GATE CURRENT FROM SUBSTRATE CURRENT IN A FLOATING-GATE CELL
Problems with full solutions

Conventions. The elementary charge q is positive. Fields and currents are magnitudes. Barriers and thresholds φ are energies. The drain current I_D is the electron current entering the high-field region near the drain. The abbreviations r = I_sub/I_D and g = I_G/I_D denote the substrate and gate current ratios.

The device is a model n-channel cell. Its impact-ionization threshold φ_i = 1.3 eV and its barrier φ_0 = 3.2 eV from channel to insulator, at zero oxide field, are assumed parameters.

PROBLEM 1. One free flight

An electron starts from rest in a uniform field E_m and moves along the electric force. In each path element ds it is scattered with probability ds/λ, whatever its energy and earlier path.
(a) Find the probability S(s) of travelling a distance s without scattering, and show that λ is the mean free path.
(b) Find the probability P(φ) that the electron gains at least the energy φ in this flight.

Solution

(a) To survive to s + ds the electron must survive to s and then escape scattering in ds:

S(s + ds) = S(s) (1 − ds/λ), so dS/ds = −S/λ.

With S(0) = 1 this gives S(s) = exp(−s/λ). A flight ends between s and s + ds with probability S(s) ds/λ. The mean length is therefore

∫₀^∞ s exp(−s/λ) ds/λ = λ.

(b) After the distance s the energy gained is qE_m s. The energy φ is reached at s = φ/(qE_m), hence

P(φ) = exp[−φ/(qλE_m)].   (1)

PROBLEM 2. The two currents

A channel electron starts on average n flights in the high-field region, each under the conditions of Problem 1. A flight that reaches φ_i creates, with probability p_i, an electron–hole pair whose hole flows to the substrate. A flight that reaches the barrier height φ_b carries the electron into the floating gate with probability p_b. The numbers n and p_i are constants. The probability p_b may depend on the oxide field F_ox, but not on E_m. Flights of secondary electrons are not counted, and the two currents have no other sources.
(a) Express r and g through E_m.
(b) At fixed F_ox, which ratio responds more strongly to a relative change of E_m?

Solution

(a) Expected values add, so one channel electron yields on average n p_i P(φ_i) holes in the substrate and n p_b P(φ_b) electrons in the gate. Each of these carriers has charge of magnitude q. With A = n p_i and B = n p_b,

r = A exp[−φ_i/(qλE_m)],   (2)
g = B exp[−φ_b/(qλE_m)].   (3)

A is a constant and B depends at most on F_ox.

(b) Taking logarithms and differentiating at fixed F_ox gives

d ln r / d ln E_m = φ_i/(qλE_m),
d ln g / d ln E_m = φ_b/(qλE_m).

For φ_b > φ_i the gate ratio responds more strongly. Each sensitivity contains λ, while their quotient φ_b/φ_i does not.

PROBLEM 3. Eliminating the channel field

(a) Eliminate E_m from (2) and (3) at fixed F_ox.
(b) Evaluate the exponent for φ_b = φ_0. Check its independence of λ by raising E_m from 3 × 10⁵ to 4 × 10⁵ V/cm, for assumed mean free paths of 7 nm and 10 nm.
(c) What happens to the exponent if ionization and injection are described by different mean free paths λ_i and λ_b?

Solution

(a) Equation (2) gives

1/(qλE_m) = (1/φ_i) ln(A/r).

Inserting this in (3) gives

g = B exp[−(φ_b/φ_i) ln(A/r)] = B (r/A)^(φ_b/φ_i).

In terms of the currents,

I_G/I_D = C (I_sub/I_D)^m, with m = φ_b/φ_i and C = B A^(−m).   (4)

On logarithmic axes this is a straight line of slope m. Neither m nor C contains E_m or λ.

(b) For φ_b = φ_0 the exponent is m = 2.46. The rise of the field produces these changes:

λ = 7 nm: log₁₀ r rises by 0.672, log₁₀ g by 1.65; quotient 2.46.
λ = 10 nm: log₁₀ r rises by 0.470, log₁₀ g by 1.16; quotient 2.46.

The longer mean free path gives smaller changes of both ratios, but the same quotient.

(c) Equation (2) now gives 1/(qE_m) = (λ_i/φ_i) ln(A/r). Inserting this in (3), with λ_b in place of λ, changes the exponent to

m = φ_b λ_i/(φ_i λ_b).

The cancellation in (4) therefore rests on a common mean free path.

PROBLEM 4. Lowering the barrier

The oxide field F_ox pulls electrons from the channel towards the floating gate. Treat the semiconductor surface at x = 0 as a plane conductor and the insulator at x > 0 as a uniform medium of permittivity ε = ε_r ε₀, with ε_r = 2.2 assumed. Leave out the image charge in the gate, and let the insulator extend beyond the top of the barrier.
(a) Find the position x_0 and the height φ_b of the barrier top.
(b) Which oxide field lowers the barrier from φ_0 to 2.6 eV?

Solution

(a) An electron at x and its image at −x attract each other with the force q²/[4πε(2x)²]. Integrating from infinity gives the image energy −q²/(16πεx). The potential energy, measured from the conduction-band edge at the channel surface, is

U(x) = φ_0 − qF_ox x − q²/(16πεx).

The condition dU/dx = 0 reads qF_ox = q²/(16πεx²), so

x_0 = √[q/(16πεF_ox)].

The second derivative of U is negative for x > 0, so this is a maximum. There the two subtracted terms are equal, and their sum is 2qF_ox x_0. Hence

φ_b = φ_0 − q √[qF_ox/(4πε)].   (5)

(b) Solving (5) for the field gives

F_ox = 4πε(φ_0 − φ_b)²/q³ = 5.50 × 10⁶ V/cm.

The barrier top then lies at x_0 = 0.545 nm. Both numbers belong to the model with the assumed permittivity.

PROBLEM 5. How the oxide field changes the correlation

(a) Write the exponent and the prefactor of (4) as functions of F_ox.
(b) Compare the gate currents for the barriers φ_0 and φ_b < φ_0 at equal r and equal I_D, taking p_b to be the same in both cases. Evaluate the ratio for φ_b = 2.6 eV, r = 0.02 and an assumed A = 2.

Solution

(a) Equations (4) and (5) give

m(F_ox) = {φ_0 − q √[qF_ox/(4πε)]}/φ_i,
C(F_ox) = B(F_ox) A^(−m(F_ox)).

The exponent falls as the oxide field rises. The prefactor depends on F_ox through m whenever A differs from 1, even if B is constant. Each value of F_ox thus has its own line, and (4) describes a series of readings taken at one oxide field.

(b) Equal p_b means equal B. Dividing the two forms of g = B(r/A)^m gives

I_G(φ_b)/I_G(φ_0) = (A/r)^((φ_0 − φ_b)/φ_i).

Equation (2) shows that r < A at any finite field, so the ratio exceeds 1. Here it is 8.38. The slope of the line has become smaller, while the gate current at the given r has become larger.

At equal r, the lowered barrier of 2.6 eV gives a larger gate ratio than φ_0 = 3.2 eV over the whole plotted range, and the factor between them shrinks as r rises. The lines show g/B = (r/A)^m on logarithmic axes, with A = 2 and the same B for both barriers. The vertical line marks r = 0.02, where the factor is 8.38.

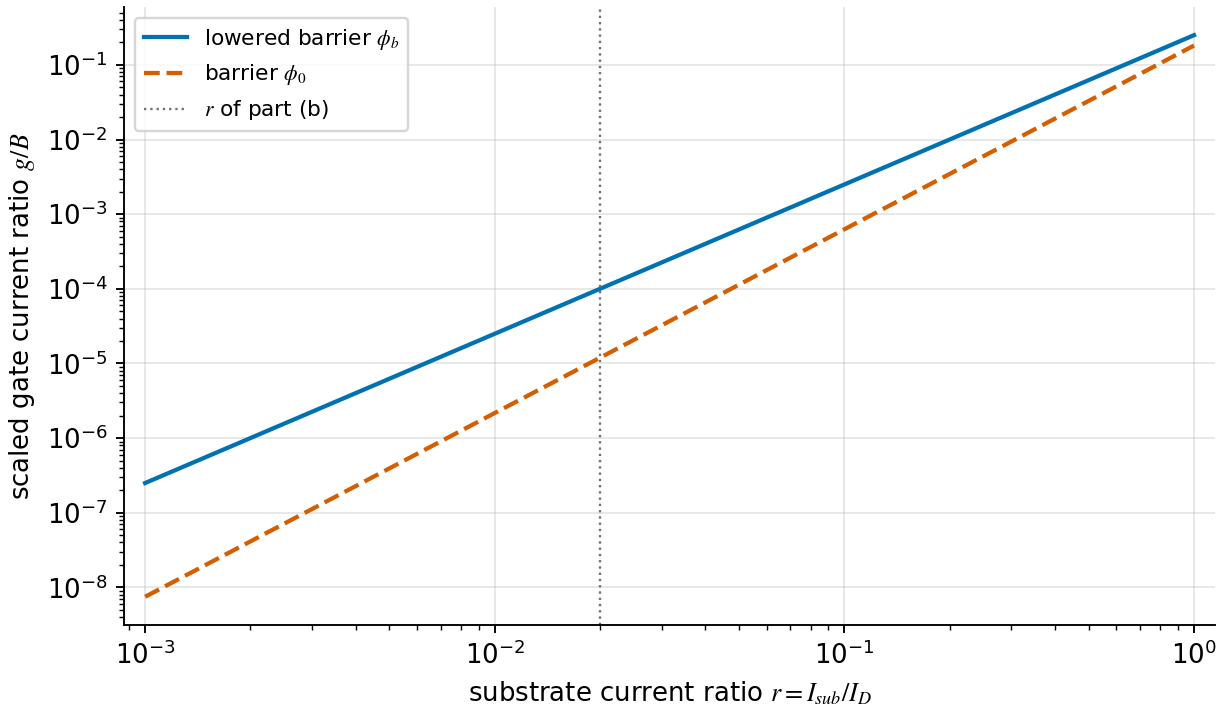

PROBLEM 6. Application to a NOR cell

A NOR cell is programmed by hot channel electrons at a high oxide field, where the barrier is lowered to φ_b = 2.6 eV. In a reference cell of equal construction the floating gate has a contact, so that I_G can be read. At bias 1 the readings are I_D = 100 µA, I_sub = 2 µA and I_G = 10 pA. At bias 2 they are I_D = 120 µA and I_sub = 6 µA, with I_G not recorded. The oxide field at the point of injection is the same at both biases, and the premises of Problem 2 hold.
(a) Find the exponent and the prefactor.
(b) Find I_G at bias 2.
(c) By what factor would the result be wrong if the exponent for φ_0 were used with the reading at bias 1?
(d) The floating gate of the memory cell has an assumed capacitance C_cg = 0.5 fF to the control gate. At what rate does the threshold voltage V_T, referred to the control gate, rise at the instant when the cell has the potentials of bias 2?

Solution

(a) The exponent is

m = φ_b/φ_i = 2.6/1.3 = 2.00.

The ratios at bias 1 are r_1 = 0.0200 and g_1 = 1.00 × 10⁻⁷. Equation (4) then gives

C = g_1/r_1^m = 2.50 × 10⁻⁴.

Neither λ nor E_m is needed.

(b) At bias 2 the substrate ratio is r_2 = 0.0500. Thus

I_G = I_D C r_2^m = 75.0 pA.

The gate ratio g has grown by the factor (r_2/r_1)^m = 6.25, while r has grown by the factor 2.50.

(c) A line through the same first reading, but with slope φ_0/φ_i = 2.46, gives a gate current too large by the factor

(r_2/r_1)^((φ_0 − φ_b)/φ_i) = 1.53.

It would predict 114 pA.

(d) Let C_T be the total capacitance of the floating gate, V_FG its potential and Q its charge. Let C_j be its capacitances to the remaining electrodes at potentials V_j. Then

Q = C_T V_FG − C_cg V_cg − Σ C_j V_j.

At threshold V_FG and the V_j have fixed values, so a change dQ shifts the required control-gate voltage by dV_T = −dQ/C_cg. The arriving electrons give dQ/dt = −I_G. Therefore

dV_T/dt = I_G/C_cg = 1.50 × 10⁵ V/s.

At fixed electrode potentials the same charge lowers V_FG at the rate I_G/C_T. The rate found for V_T therefore refers to the stated instant.

For the lowered barrier the correlation of the model cell is

I_G/I_D = C (I_sub/I_D)^m, with m = 2.00 and C = 2.50 × 10⁻⁴,

at fixed oxide field and with one mean free path for both processes.